Dear colleague,

A spin-torque resonance line has a symmetric and an antisymmetric part. Their ratio yields the damping-like torque efficiency directly if the Oersted field is the sole in-plane drive. A field-like torque changes that reading, and a series in ferromagnet thickness separates the two torques. The five problems below build this result and apply it to a series of the Pt/Co type.

**Conventions.** A nonmagnetic metal N of thickness $t_N$ lies below a ferromagnet F of thickness $t_F$. The film normal is $\hat z$. The current density in N is $J\cos\omega t$ along $\hat x$, with $J>0$. The magnetization is $M_s\mathbf m$ with $|\mathbf m|=1$, uniform through F. The charge $e$ and the gyromagnetic ratio $\gamma=g\mu_B/\hbar$ are positive. All fields $H$ and magnetizations $M$ are in A/m. The unit vector $\mathbf p$ is the direction of the Oersted field in F at positive current.

## Problem 1: The driving fields

(a) Find the Oersted field in F, for layers that extend without limit in the plane.
(b) The torque efficiencies $\xi_{DL}$ and $\xi_{FL}$ are defined by the effective fields

$$H_{DL}=\frac{\hbar\,\xi_{DL}J}{2e\mu_0M_st_F},\qquad H_{FL}=\frac{\hbar\,\xi_{FL}J}{2e\mu_0M_st_F},$$

which act along $\mathbf m\times\mathbf p$ and $\mathbf p$. Find the total in-plane field amplitude.

**Solution.** (a) Divide N into thin sheets, each with current $K$ per unit width, and each sheet into wires. A wire at lateral distance $y$ and depth $d$ contributes an in-plane component $K\,dy\,d/[2\pi(d^2+y^2)]$. The perpendicular components cancel between $y$ and $-y$. Hence

$$H_{\rm sheet}=\frac{K}{2\pi}\int_{-\infty}^{\infty}\frac{d\;dy}{d^2+y^2}=\frac K2 .$$

The depth has dropped out, so the sheets of N add up to

$$H_{Oe}=\frac{Jt_N}{2},\qquad \mathbf p=-\hat y .$$

A uniform current density $J_F$ in F itself gives the field $J_F(z-t_F/2)$ along $\mathbf p$ at height $z$ above the interface. Its average over F is zero, so it exerts no net torque on the uniform $\mathbf m$.

(b) Both in-plane fields lie along $\mathbf p$, and their sum is

$$H_\parallel=H_{Oe}+H_{FL}=\frac{Jt_N}{2}\left(1+\frac{\hbar\,\xi_{FL}}{e\mu_0M_st_Ft_N}\right).$$

A positive $\xi_{FL}$ therefore adds to the Oersted field. For the sign of $\xi_{DL}$, insert the field $H_{DL}\,\mathbf m\times\mathbf p$ into the precession term $-\gamma\mu_0\mathbf m\times\mathbf H$. This gives $-\gamma\mu_0H_{DL}\,\mathbf m\times(\mathbf m\times\mathbf p)$, which turns $\mathbf m$ towards $\mathbf p$ when $\xi_{DL}>0$.

## Problem 2: The linear response

A static field $H$ in the film plane holds $\mathbf m$ along $\mathbf m_0$, at angle $\varphi$ to the current. There is no in-plane anisotropy. The demagnetizing field and the perpendicular anisotropy together give the field $-M_{\rm eff}m_z\hat z$. The motion obeys

$$\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H_{\rm tot}+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

Find the in-plane deflection to first order in the drive.

**Solution.** Use the axes $\mathbf e_1=\mathbf m_0$, $\mathbf e_2=\hat z\times\mathbf m_0$, $\mathbf e_3=\hat z$ and write $\mathbf m=\mathbf e_1+u\,\mathbf e_2+w\,\mathbf e_3$. The drive has the components

$$h_2=H_\parallel\,\mathbf p\cdot\mathbf e_2,\qquad h_3=H_{DL}\,(\mathbf m_0\times\mathbf p)\cdot\hat z=H_{DL}\,\mathbf p\cdot\mathbf e_2 .$$

The last step is a cyclic exchange in the triple product. Both components carry the same factor $\mathbf p\cdot\mathbf e_2=-\cos\varphi$, so for $\cos\varphi\neq0$

$$\frac{h_3}{h_2}=\frac{H_{DL}}{H_\parallel}.$$

The drive component along $\mathbf m_0$ enters the torque at second order and drops out. To first order,

$$(\mathbf m\times\mathbf H_{\rm tot})_2=(H+M_{\rm eff})w-h_3,\qquad(\mathbf m\times\mathbf H_{\rm tot})_3=h_2-Hu .$$

Define $\Omega_1=\gamma\mu_0H$, $\Omega_2=\gamma\mu_0(H+M_{\rm eff})$ and $\eta_j=\gamma\mu_0h_j$. From here on $u$ and $w$ denote complex amplitudes, the real motion being the real part of $u\,e^{i\omega t}$. Then

$$i\omega u=-(\Omega_2+i\alpha\omega)w+\eta_3,\qquad i\omega w=(\Omega_1+i\alpha\omega)u-\eta_2 .$$

Solve the second equation for $w$, insert it into the first and multiply by $i\omega$:

$$u=\frac{(\Omega_2+i\alpha\omega)\,\eta_2+i\omega\,\eta_3}{(\Omega_1+i\alpha\omega)(\Omega_2+i\alpha\omega)-\omega^2}.$$

The factor $i$ before $\eta_3$ puts the response to the damping-like field a quarter period away from the response to the in-plane field, in the limit of small $\alpha$.

## Problem 3: The line shape

The resistance depends on the angle as $R(\varphi)$, and the total current is $I_0\cos\omega t$. Take rectification by this resistance as the sole source of the dc voltage, with $R'(\varphi)\neq0$. The frequency is fixed and $H$ is swept. Find the symmetric amplitude $S$ and the antisymmetric amplitude $A$ to leading order in $\alpha$.

**Solution.** The vector $\mathbf e_2$ points towards increasing $\varphi$, so the real part of $u\,e^{i\omega t}$ is the change of angle. The time average of current times resistance change is

$$V=I_0R'(\varphi)\,\big\langle\cos\omega t\;\mathrm{Re}(u\,e^{i\omega t})\big\rangle=\tfrac12I_0R'(\varphi)\,\mathrm{Re}\,u .$$

Resonance lies at the field $H_0>0$ with $H_0+M_{\rm eff}>0$ and

$$\omega=\gamma\mu_0\sqrt{H_0(H_0+M_{\rm eff})}.$$

Measure the field from there in units of the width:

$$x=\frac{H-H_0}{\Delta},\qquad\Delta=\frac{\alpha\omega}{\gamma\mu_0}.$$

Let $\Omega_1$ and $\Omega_2$ now denote their values at $H_0$, so that $\Omega_1\Omega_2=\omega^2$. A field change $x\Delta$ adds $\alpha\omega x$ to each of them. The denominator of $u$ becomes

$$[\Omega_1+\alpha\omega(x+i)][\Omega_2+\alpha\omega(x+i)]-\omega^2=\alpha\omega(\Omega_1+\Omega_2)(x+i)+O(\alpha^2).$$

At fixed $x$ and to leading order in $\alpha$,

$$\mathrm{Re}\,u=\frac{1}{\alpha\omega(\Omega_1+\Omega_2)}\,\mathrm{Re}\,\frac{\Omega_2\eta_2+i\omega\eta_3}{x+i}=\frac{1}{\alpha\omega(\Omega_1+\Omega_2)}\;\frac{\omega\eta_3+\Omega_2\eta_2\,x}{1+x^2}.$$

Write the voltage as

$$V=\frac{S+A\,x}{1+x^2}.$$

Then $S$ is proportional to $\omega\eta_3$, and $A$ to $\Omega_2\eta_2$ with the same prefactor. The damping-like torque makes the symmetric part, and the total in-plane field makes the antisymmetric part. With $\omega/\Omega_2=\sqrt{\Omega_1/\Omega_2}$ the ratio is

$$\frac SA=\frac{H_{DL}}{H_\parallel}\,\frac{1}{\sqrt{1+M_{\rm eff}/H_0}} .$$

The damping, the angle $\varphi$ and the size of $R'(\varphi)$ have cancelled. The root can also be found without a separate value of $M_{\rm eff}$, since the resonance condition gives

$$Q\equiv\sqrt{1+\frac{M_{\rm eff}}{H_0}}=\frac{\omega}{\gamma\mu_0H_0}.$$

## Problem 4: The efficiency read from the line

(a) Suppose $\xi_{FL}=0$. Express $\xi_{DL}$ through $S/A$, and call this expression $\xi_{FMR}$.
(b) Keep the definition of $\xi_{FMR}$ but let $\xi_{FL}$ differ from zero. Relate $\xi_{FMR}$ to both efficiencies.
(c) Two samples differ in $t_F$ and share $t_N$, $M_s$, $\xi_{DL}$ and $\xi_{FL}$. Solve for the efficiencies.

**Solution.** (a) Without a field-like torque, $H_\parallel=Jt_N/2$ and

$$\frac{H_{DL}}{H_\parallel}=\frac{\hbar\,\xi_{DL}}{e\mu_0M_st_Ft_N}.$$

The current density cancels. Solving for the efficiency defines

$$\boxed{\;\xi_{FMR}=\frac SA\,\frac{e\mu_0M_st_Ft_N}{\hbar}\sqrt{1+\frac{M_{\rm eff}}{H_0}}\;}$$

(b) In general $\xi_{FMR}=(e\mu_0M_st_Ft_N/\hbar)\,H_{DL}/H_\parallel$. Insert the fields of Problem 1:

$$\xi_{FMR}=\frac{\xi_{DL}}{1+\hbar\,\xi_{FL}/(e\mu_0M_st_Ft_N)} .$$

For $\xi_{DL}\neq0$ the reciprocal is

$$\boxed{\;\frac1{\xi_{FMR}}=\frac1{\xi_{DL}}\left(1+\frac{\hbar\,\xi_{FL}}{e\mu_0M_st_Ft_N}\right)\;}$$

At fixed $t_N$, $M_s$, $\xi_{DL}$ and $\xi_{FL}$ this is a straight line in $1/t_F$. Its intercept $a$ and slope $b$ are

$$a=\frac1{\xi_{DL}},\qquad b=\frac{\hbar\,\xi_{FL}}{e\mu_0M_st_N\,\xi_{DL}} .$$

If $\xi_{FL}$ is negative, the bracket vanishes at $t_F=-b/a$. There the field-like torque cancels the Oersted field, and $A=0$.

(c) Let $\kappa=e\mu_0M_st_N/\hbar$, an inverse length, and $q=QS/A$. Then $\xi_{FMR}=\kappa t_Fq$, and the boxed relation becomes

$$\frac1q=\frac{\kappa t_F+\xi_{FL}}{\xi_{DL}} .$$

For samples 1 and 2 with thicknesses $t_1\neq t_2$,

$$\xi_{DL}=\frac{\kappa\,(t_2-t_1)}{1/q_2-1/q_1},\qquad\frac{\xi_{FL}}{\xi_{DL}}=\frac{t_2/q_1-t_1/q_2}{t_2-t_1} .$$

The second formula does not contain $\kappa$. A common relative error in $M_s$ or $t_N$ thus rescales both efficiencies alike and leaves their ratio unchanged.

## Problem 5: A thickness series of the Pt/Co type

Consider a model series in which N takes the place of Pt and F that of Co. N is 6 nm thick in every sample. The assumed parameters are $\mu_0M_s=$ 1.5 T and $g=$ 2, the same for all samples. The two efficiencies are also taken as independent of $t_F$. The frequency is 9 GHz. The resonance fields and line-shape ratios below are made-up readings:

| $t_F$ (nm) | $\mu_0H_0$ (mT) | $S/A$ |
|---|---|---|
| 3 | 94 | 0.94 |
| 5 | 81 | 0.43 |
| 10 | 73 | 0.18 |

(a) Find $\xi_{FMR}$ for each sample.
(b) Find $\xi_{DL}$ and $\xi_{FL}$ from an unweighted straight-line fit.
(c) What error follows if $\xi_{FMR}$ of the thinnest sample is taken for $\xi_{DL}$?

**Solution.** (a) The common factor is $\kappa=e\mu_0M_st_N/\hbar=$ 0.0137 nm$^{-1}$. At the given frequency, $\omega/\gamma=$ 322 mT. Each resonance field then gives $Q=(\omega/\gamma)/(\mu_0H_0)$, and $\xi_{FMR}=\kappa t_FQS/A$:

| $t_F$ (nm) | $Q$ | $\xi_{FMR}$ from the readings | $\xi_{FMR}$ on the fitted line |
|---|---|---|---|
| 3 | 3.42 | 0.132 | 0.132 |
| 5 | 3.97 | 0.117 | 0.117 |
| 10 | 4.40 | 0.108 | 0.108 |

The efficiency read from the line falls as F becomes thicker, although $\xi_{DL}$ is the same throughout the model. By the boxed relation, with $\xi_{FMR}$ positive, this trend means a negative $\xi_{FL}$.

(b) Let $X_i=1/t_{F,i}$ and $Y_i=1/\xi_{FMR,i}$, with means $\bar X$ and $\bar Y$. Least squares gives

$$b=\frac{\sum_i(X_i-\bar X)(Y_i-\bar Y)}{\sum_i(X_i-\bar X)^2},\qquad a=\bar Y-b\bar X .$$

The readings yield $a=$ 9.95 and $b=$ −7.06 nm. The last column of the table follows from this line. The efficiencies are

$$\xi_{DL}=\frac1a,\qquad\xi_{FL}=\frac{\kappa b}{a},$$

that is, $\xi_{DL}=$ 0.101 and $\xi_{FL}=$ −0.00970. The field-like torque opposes the Oersted field. The two would cancel at $t_F=-b/a=$ 0.710 nm, which is thinner than every sample of the series, so $A$ keeps its sign across the table.

The plot below shows $1/\xi_{FMR}$ against $1/t_F$ for the three samples, together with the fitted line, at $t_N=$ 6 nm, $\mu_0M_s=$ 1.5 T, $g=$ 2 and a frequency of 9 GHz. The points lie close to the line, which meets the horizontal mark $1/\xi_{DL}$ at $1/t_F=0$ and drops further below it as F becomes thinner.

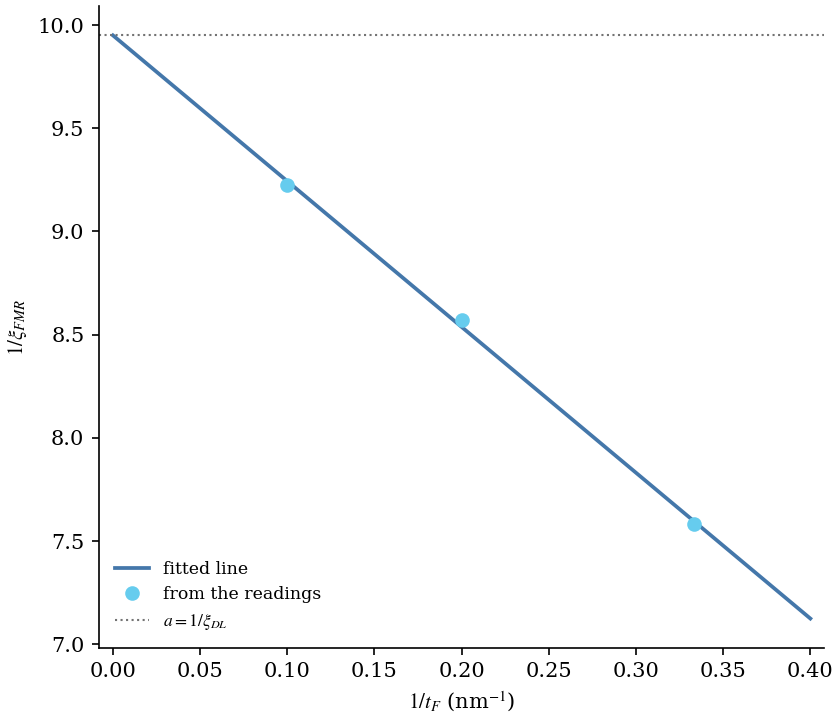

(c) In the thinnest sample $\xi_{FMR}$ exceeds $\xi_{DL}$ by 31 %. The field-like torque reduces $H_\parallel$ and with it $A$, and the larger $S/A$ then passes for a stronger damping-like torque. In the thickest sample the excess is 7.9 %. The Oersted field does not depend on $t_F$, whereas $H_{FL}$ falls as $1/t_F$, so the correction vanishes in the limit of large $t_F$ and the intercept $a$ yields the damping-like efficiency. These values belong to the model series with its assumed $M_s$ and $g$.